\section*{Limits and scaling of the CORPSE pulse sequence}

\subsection*{Model and dimensionless groups}

A resonant pulse rotates a two-level system about a transverse axis, and a frequency offset tilts that axis. The CORPSE sequence (compensation for off-resonance with a pulse sequence) replaces the single pulse by three whose errors cancel to first order in the offset. Our premise is the rotating-frame Hamiltonian in the rotating-wave approximation,
\begin{equation}
H=\frac{\hbar}{2}\left(\pm\Omega\,\sigma_x+\Delta\,\sigma_z\right).
\end{equation}
Here the $\sigma_i$ are the Pauli matrices, $\Omega>0$ is the Rabi frequency, and $\Delta$ is the transition frequency minus the drive frequency, all frequencies being angular. The upper sign belongs to drive phase $0$ and the lower sign to phase $\pi$. The pulses are rectangular, have equal amplitude and follow each other without gaps, and $\Delta$ is constant during the sequence.

Planck's constant cancels from the Schr\"odinger equation. Measuring time in units of $1/\Omega$ turns the pulse durations $t_j$, the detuning and a loss rate $\Gamma$ into the groups
\begin{equation}
\theta_j=\Omega t_j,\qquad f=\frac{\Delta}{\Omega},\qquad \gamma=\frac{\Gamma}{\Omega}.
\end{equation}
A relative amplitude error $\xi$ is a further dimensionless parameter. We set $\xi=\gamma=0$ until these two are treated below.

The target is the rotation $U_T=\exp(-i\theta\sigma_x/2)$ with $0<\theta\le\pi$. Write the actual propagator as $U=u_0-i(u_x\sigma_x+u_y\sigma_y+u_z\sigma_z)$, with four real components whose squares sum to one. We define the gate error as
\begin{equation}
\epsilon=1-\left|\tfrac12\mathrm{Tr}\,U_T^\dagger U\right|^2
=\left(u_x\cos\frac{\theta}{2}-u_0\sin\frac{\theta}{2}\right)^2+u_y^2+u_z^2 .
\label{eq:err}
\end{equation}
Subscripts $p$ and $c$ denote the plain single pulse and the composite sequence.

\subsection*{The propagator at any detuning}

With $w=\sqrt{1+f^2}$, one pulse gives
\begin{equation}
U_j=\cos\frac{w\theta_j}{2}-i\sin\frac{w\theta_j}{2}\;\mathbf n_\pm\cdot\boldsymbol\sigma,
\qquad \mathbf n_\pm=\frac{(\pm1,0,f)}{w}.
\end{equation}
The plain pulse has phase $0$ and angle $\theta$. Its component $u_z=(f/w)\sin(w\theta/2)$ is of first order in $f$, while $u_0$ and $u_x$ change at second order. Hence
\begin{equation}
\epsilon_p=f^2\sin^2\frac{\theta}{2}+O(f^4).
\label{eq:plain}
\end{equation}

The composite sequence has phases $0,\pi,0$ and, in time order, the angles
\begin{equation}
\theta_1=2\pi+\frac{\theta}{2}-k,\qquad \theta_2=2\pi-2k,\qquad \theta_3=\frac{\theta}{2}-k,
\end{equation}
with $k$ still free. On resonance the three rotations share an axis and add to $\theta_1-\theta_2+\theta_3=\theta$. The duration is $\Theta/\Omega$, where $\Theta=4\pi+\theta-4k$.

To multiply out $U=U_3U_2U_1$, introduce the unit vector $\mathbf m=(-f,0,1)/w$, perpendicular to $\mathbf n_+$. The middle axis is then
\begin{equation}
\mathbf n_-=\left(\frac{2f^2}{w^2}-1\right)\mathbf n_++\frac{2f}{w^2}\,\mathbf m .
\end{equation}
The scalar part of $U_2$ and its part along $\mathbf n_+$ commute with the outer pulses, whose half-angles then add to $p=w(\pi+\theta/2-k)$. The part along $\mathbf m$ anticommutes with $\mathbf n_+\cdot\boldsymbol\sigma$, so there the half-angles subtract and leave $\pi w$. Let $b=w(\pi-k)$ be the middle half-angle. Using $p-b=w\theta/2$ and $(\mathbf m\cdot\boldsymbol\sigma)(\mathbf n_+\cdot\boldsymbol\sigma)=i\sigma_y$, we obtain
\begin{equation}
\begin{aligned}
u_0&=\cos\frac{w\theta}{2}-\frac{2f^2}{w^2}\sin p\,\sin b, &
u_m&=\frac{2f}{w^2}\sin b\,\cos\pi w,\\
u_n&=\sin\frac{w\theta}{2}+\frac{2f^2}{w^2}\cos p\,\sin b, &
u_y&=\frac{2f}{w^2}\sin b\,\sin\pi w .
\end{aligned}
\label{eq:closed}
\end{equation}
The components $u_n$ and $u_m$ lie along $\mathbf n_+$ and $\mathbf m$, so $u_x=(u_n-fu_m)/w$ and $u_z=(fu_n+u_m)/w$. Because $u_0$ and $u_x$ are even in $f$ and $u_y$ and $u_z$ are odd, the error is even in $f$.

\subsection*{Small detuning}

For $|f|\ll1$ we have $w=1+f^2/2-f^4/8+\dots$, so that $u_y=O(f^3)$ and
\begin{equation}
u_z=f\left(\sin\frac{\theta}{2}-2\sin k\right)+O(f^3).
\end{equation}
The first-order error therefore vanishes for
\begin{equation}
k=\arcsin\left(\frac12\sin\frac{\theta}{2}\right),
\label{eq:k}
\end{equation}
which we adopt from here on. For $\theta=\pi$ this gives $k=\pi/6$ and $\Theta=13\pi/3$, with pulse angles of $420^\circ$, $300^\circ$ and $60^\circ$.

At second order, Eq.~\eqref{eq:closed} gives $u_0=\cos(\theta/2)-\tfrac12Af^2\sin(\theta/2)$. Since $u_y$ and $u_z$ are now of third order, this is a rotation about the correct axis by the angle $\theta+Af^2$, where
\begin{equation}
A=\frac{\theta}{2}-2\sin\left(\frac{\theta}{2}-k\right),\qquad
\epsilon_c=\frac{A^2}{4}f^4+O(f^6).
\label{eq:A}
\end{equation}

For $\theta=\pi$, where $A=\pi/2-\sqrt3$, we carry the expansion further:
\begin{equation}
\begin{aligned}
u_0&=\left(\frac{\sqrt3}{2}-\frac{\pi}{4}\right)f^2-\left(\frac{\sqrt3}{2}+\frac{11\pi}{48}\right)f^4+O(f^6),\\
u_y&=-\frac{\pi}{2}f^3+O(f^5),\qquad
u_z=\left(\frac12+\frac{5\sqrt3\,\pi}{12}\right)f^3+O(f^5).
\end{aligned}
\end{equation}
By Eq.~\eqref{eq:err} the error is the sum of their squares,
\begin{equation}
\begin{gathered}
\epsilon_c=C_4f^4+C_6f^6+O(f^8),\\
C_4=\frac{(2\sqrt3-\pi)^2}{16},\qquad
C_6=\frac{85\pi^2}{96}+\frac{7\sqrt3\,\pi}{16}-\frac54 .
\end{gathered}
\label{eq:series}
\end{equation}
The coefficients are $C_4=0.00650$ and $C_6=9.87$. The two terms are equal at $f_\times=\sqrt{C_4/C_6}=0.0257$. Below this crossover the error scales as $f^4$, and for $f_\times\ll|f|\ll1$ it scales as $f^6$.

For a small error budget $\epsilon_*$, the tolerated detuning of a plain $\pi$ pulse thus scales as $\epsilon_*^{1/2}$. In the sixth-power regime that of the composite is $(\epsilon_*/C_6)^{1/6}$. With the full propagators, a budget of $0.0001$ is reached at $|f|=0.0100$ and $|f|=0.147$, respectively.

If $f$ varies over an array of devices as a Gaussian of zero mean and small standard deviation $s$, then $\langle f^4\rangle=3s^4$ and $\langle f^6\rangle=15s^6$. The mean error becomes $3C_4s^4+15C_6s^6+O(s^8)$, and the crossover moves to $s=f_\times/\sqrt5=0.0115$.

\subsection*{Break-even and large detuning}

Every term by which Eq.~\eqref{eq:closed} differs from the plain pulse contains $\sin b$. When $b=\pi$, the middle pulse makes one full turn about its tilted axis and the two propagators coincide. This happens at $w=\pi/(\pi-k)$, that is, at $|f|=f_b$ with
\begin{equation}
f_b=\frac{\sqrt{k(2\pi-k)}}{\pi-k}.
\label{eq:fb}
\end{equation}
For $\theta=\pi$ the values are $w=6/5$ and $f_b=\sqrt{11}/5=0.663$.

To see that the composite $\pi$ pulse is better throughout $0<|f|<f_b$, write its error as $\epsilon_c=1-u_x^2$, with
\begin{equation}
u_x=\frac1w\left[\sin\frac{\pi w}{2}+\frac{2f^2}{w^2}\sin\frac{5\pi w}{6}\left(\cos\frac{4\pi w}{3}-\cos\pi w\right)\right].
\label{eq:ux}
\end{equation}
The first term in the brackets belongs to the plain pulse and is positive for $1<w<6/5$. In this interval $\sin(5\pi w/6)>0$. Also $\pi<\pi w<4\pi w/3<2\pi$, a range in which the cosine increases, so the second term is positive as well. It follows that $\epsilon_c<\epsilon_p$. Just beyond $w=6/5$ the factor $\sin(5\pi w/6)$ is negative and the order reverses.

The detuning $|f|$ is varied in the figure, which compares the full errors of the plain and composite pulses, for $\theta=\pi$ and $\xi=\gamma=0$, with the two terms of Eq.~\eqref{eq:series}. The composite error follows $C_4f^4$ well below $f_\times=0.0257$ and approaches $C_6f^6$ above it, until higher orders matter. The plain error rises only as $f^2$ at small detuning, so the gap narrows until the two full curves cross at $f_b=0.663$.

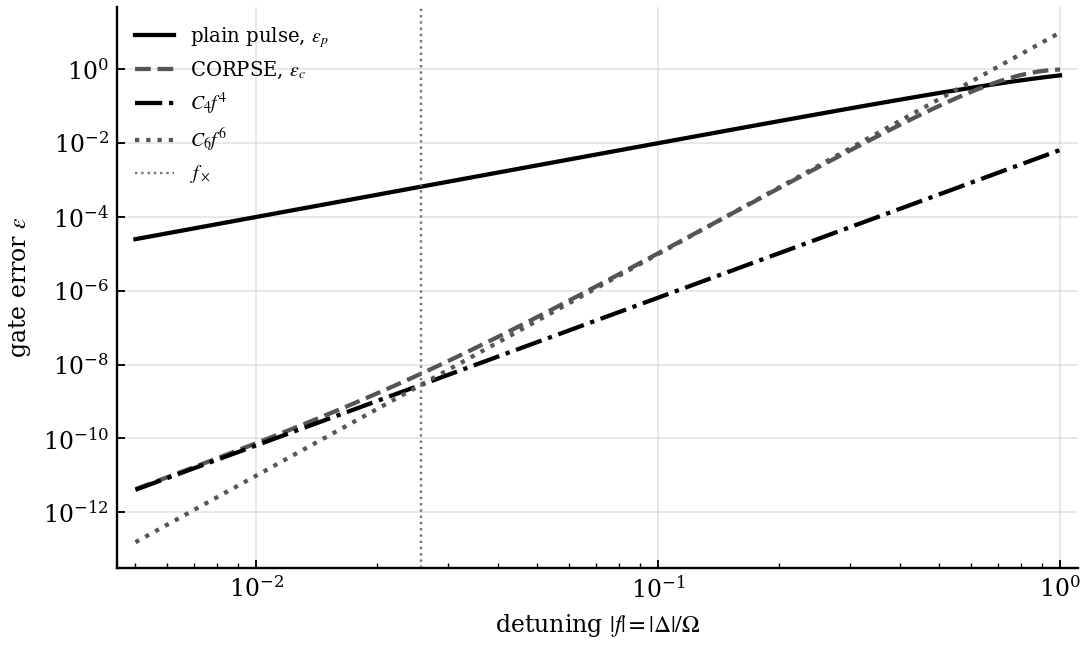

For $|f|\gg1$ the factor $2f^2/w^2$ tends to $2$, and
\begin{equation}
\begin{gathered}
\epsilon_c=1-\frac{G^2}{f^2}+O(f^{-4}),\\
G=\sin\frac{\pi w}{2}+2\sin\frac{5\pi w}{6}\left(\cos\frac{4\pi w}{3}-\cos\pi w\right).
\end{gathered}
\end{equation}
The function $G$ oscillates with $w\approx|f|+1/(2|f|)$ and obeys $|G|\le5$. The plain pulse has the same form with $G=\sin(\pi w/2)$. Both errors therefore approach one with an envelope proportional to $f^{-2}$.

\subsection*{Small and large target angles}

For $\theta\ll1$, Eqs.~\eqref{eq:k}, \eqref{eq:A} and \eqref{eq:fb} expand to
\begin{equation}
\begin{aligned}
k&=\frac{\theta}{4}-\frac{\theta^3}{128}+O(\theta^5), &
\Theta&=4\pi+\frac{\theta^3}{32}+O(\theta^5),\\
A&=-\frac{\theta^3}{96}+O(\theta^5), &
f_b^2&=\frac{\theta}{2\pi}+\frac{3\theta^2}{16\pi^2}+O(\theta^3).
\end{aligned}
\end{equation}
The duration tends to two Rabi periods, so the time penalty $\Theta/\theta$ diverges as $4\pi/\theta$.

The error also stays finite in this limit. At $\theta=0$ we have $u_0=1-(2f^2/w^2)\sin^2\pi w$, which gives $\epsilon_c=1-u_0^2=\pi^2f^6+O(f^8)$. Keeping the leading power of $\theta$ in each coefficient, we find for small $\theta$ and $f$
\begin{equation}
\epsilon_c\approx\left(\frac{\theta^3f^2}{192}\right)^2+\pi^2f^6,\qquad
\epsilon_p\approx\frac{\theta^2f^2}{4}.
\end{equation}
The crossover between the fourth and sixth powers shrinks to $|f|=\theta^3/(192\pi)$. The two errors meet at $\theta\approx2\pi f^2$, in agreement with the expansion of $f_b^2$. For smaller angles the plain pulse is both shorter and more accurate.

The duration grows with the target angle, because $d\Theta/d\theta=1-\cos(\theta/2)/\cos k$ and $k<\theta/2$. At the upper end of the range, with $\theta=\pi-\delta$,
\begin{equation}
k=\frac{\pi}{6}-\frac{\delta^2}{8\sqrt3}+O(\delta^4),\qquad
\Theta=\frac{13\pi}{3}-\delta+\frac{\delta^2}{2\sqrt3}+O(\delta^4).
\end{equation}
Thus $\Theta$ lies between $4\pi$ and $13\pi/3$ over the whole range.

\subsection*{Amplitude error}

Let the true Rabi frequency be $(1+\xi)\Omega$, with the durations unchanged. On resonance both the plain pulse and the composite rotate by $(1+\xi)\theta$. Both then have the error $\sin^2(\xi\theta/2)$ at any $\xi$, so the sequence does not compensate amplitude errors.

For small $\xi$ and $f$, the angle error of the plain pulse adds in quadrature to its tilt error. For the composite, count $\xi$ as of order $f^2$. The mixed terms $\xi f$ in $u_y$ and $u_z$ are then of third order, and the two angle errors add:
\begin{equation}
\epsilon_p\approx f^2\sin^2\frac{\theta}{2}+\frac{\theta^2\xi^2}{4},\qquad
\epsilon_c=\frac{(\theta\xi+Af^2)^2}{4}+O(f^6).
\end{equation}
Two amplitude scales follow for a $\pi$ pulse. At $|\xi|=\xi_p=2|f|/\pi$ the amplitude error matches, to leading order, the detuning error that the sequence removes. At $|\xi|=\xi_c=(2/\pi)\arcsin\sqrt{\epsilon_c}$, with $\epsilon_c$ taken at $\xi=0$, it matches the detuning error that remains.

\subsection*{Loss and the useful range of drive strength}

Return to $\xi=0$ and $\theta=\pi$. Suppose that the particle leaves the two-level system at a state-independent rate $\Gamma$, and count each loss as a failed gate. The total errors are
\begin{equation}
\mathcal E_p=1-e^{-\pi\gamma}(1-\epsilon_p),\qquad
\mathcal E_c=1-e^{-\gamma\Theta}(1-\epsilon_c).
\label{eq:total}
\end{equation}
For $\gamma\Theta\ll1$, $\mathcal E_c\approx\epsilon_c+\gamma\Theta(1-\epsilon_c)$, and for $\gamma\Theta\gg1$ it approaches one exponentially. At fixed $\Delta$ the loss term falls as $\Omega^{-1}$, whereas $\epsilon_p$ falls as $\Omega^{-2}$. A sufficiently strong drive therefore favours the shorter, plain pulse.

The two total errors are equal when
\begin{equation}
\ln\frac{1-\epsilon_c}{1-\epsilon_p}=\frac{10\pi}{3}\gamma=q|f|,\qquad q=\frac{10\pi\Gamma}{3|\Delta|}.
\end{equation}
The group $q$ is independent of the drive. From $\epsilon_p=1-\sin^2(\pi w/2)/w^2=f^2+(\pi^2/16-1)f^4+O(f^6)$ and Eq.~\eqref{eq:series}, the logarithm is $f^2+Kf^4+O(f^6)$, with $K=\pi^2/16-1/2-C_4$. For $q\ll1$ one root is therefore $|f|=q(1-Kq^2+\dots)$. A second root lies within a distance of order $q$ of $f_b$, where the logarithm has a simple zero. The composite wins between these roots, for $\Omega_-<\Omega<\Omega_+$ with
\begin{equation}
\Omega_-=\frac{5|\Delta|}{\sqrt{11}}\,[1+O(q)],\qquad
\Omega_+=\frac{3\Delta^2}{10\pi\Gamma}\,[1+Kq^2+O(q^4)].
\label{eq:window}
\end{equation}

\subsection*{Numbers for two model systems}

The first model is an electron spin in a gate-defined semiconductor quantum dot, in a field $B=1$ T. Its $g$ factor depends on gate voltage with an assumed slope $g'=0.001$ V$^{-1}$. A voltage offset $\delta V=3$ mV then gives $\Delta=g'\,\delta V\mu_BB/\hbar$, where $\mu_B$ is the Bohr magneton. We assume $\Omega/2\pi=2$ MHz and $\Gamma=100$ s$^{-1}$.

The second model consists of two internal states of a Cs atom fixed at a site of an optical lattice. The differential light shift of the transition is an assumed fraction $\eta=0.0025$ of the local well depth. The drive is tuned to sites of assumed nominal depth $D$, with $D/k_B=0.2$ mK. A site whose depth differs by the fraction $r=0.05$ has $\Delta=\eta rD/\hbar$. We assume $\Omega/2\pi=5$ kHz and $\Gamma=2$ s$^{-1}$.

The table gives the results of these models for $\theta=\pi$. The errors follow from Eqs.~\eqref{eq:ux} and \eqref{eq:total}, and the window edges from the leading terms of Eq.~\eqref{eq:window}.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Quantum dot & Cs lattice\\
\hline
$\Delta/2\pi$ (kHz) & $42.0$ & $0.521$\\
$f$ & $0.0210$ & $0.104$\\
$q$ & $0.00397$ & $0.00640$\\
Plain duration ($\mu$s) & $0.250$ & $100$\\
Composite duration ($\mu$s) & $1.08$ & $433$\\
$\epsilon_p$ & $4.41 \times 10^{-4}$ & $0.0108$\\
$\epsilon_c$ & $2.11 \times 10^{-9}$ & $1.32 \times 10^{-5}$\\
$\mathcal E_p$ & $4.66 \times 10^{-4}$ & $0.0110$\\
$\mathcal E_c$ & $1.08 \times 10^{-4}$ & $8.79 \times 10^{-4}$\\
$\xi_p$ & $0.0134$ & $0.0663$\\
$\xi_c$ & $2.92 \times 10^{-5}$ & $0.00231$\\
$\Omega_-/2\pi$ (kHz) & $63.3$ & $0.785$\\
$\Omega_+/2\pi$ (kHz) & $1.06 \times 10^{4}$ & $81.4$\\
\hline
\end{tabular}
\end{center}

The dot lies below $f_\times$, where the fourth-power term is the larger one, and the lattice site lies between $f_\times$ and $f_b$. Both drives fall inside their windows. The sequence lowers the total error by a factor of $4.3$ for the dot and $13$ for the atom. In both models the loss term $\gamma\Theta$ exceeds $\epsilon_c$ more than tenfold, so loss sets the error that remains.

For the dot at fixed $\Gamma$ and $\delta V$, the lower window edge scales as $B$ and the upper edge as $B^2$, so the window widens with the field. For the lattice, if $\Gamma$ is taken proportional to the depth, $q$ is independent of $D$. Both edges then scale as $D$, and their ratio $\Omega_+/\Omega_-\approx f_b/q$ stays at $104$.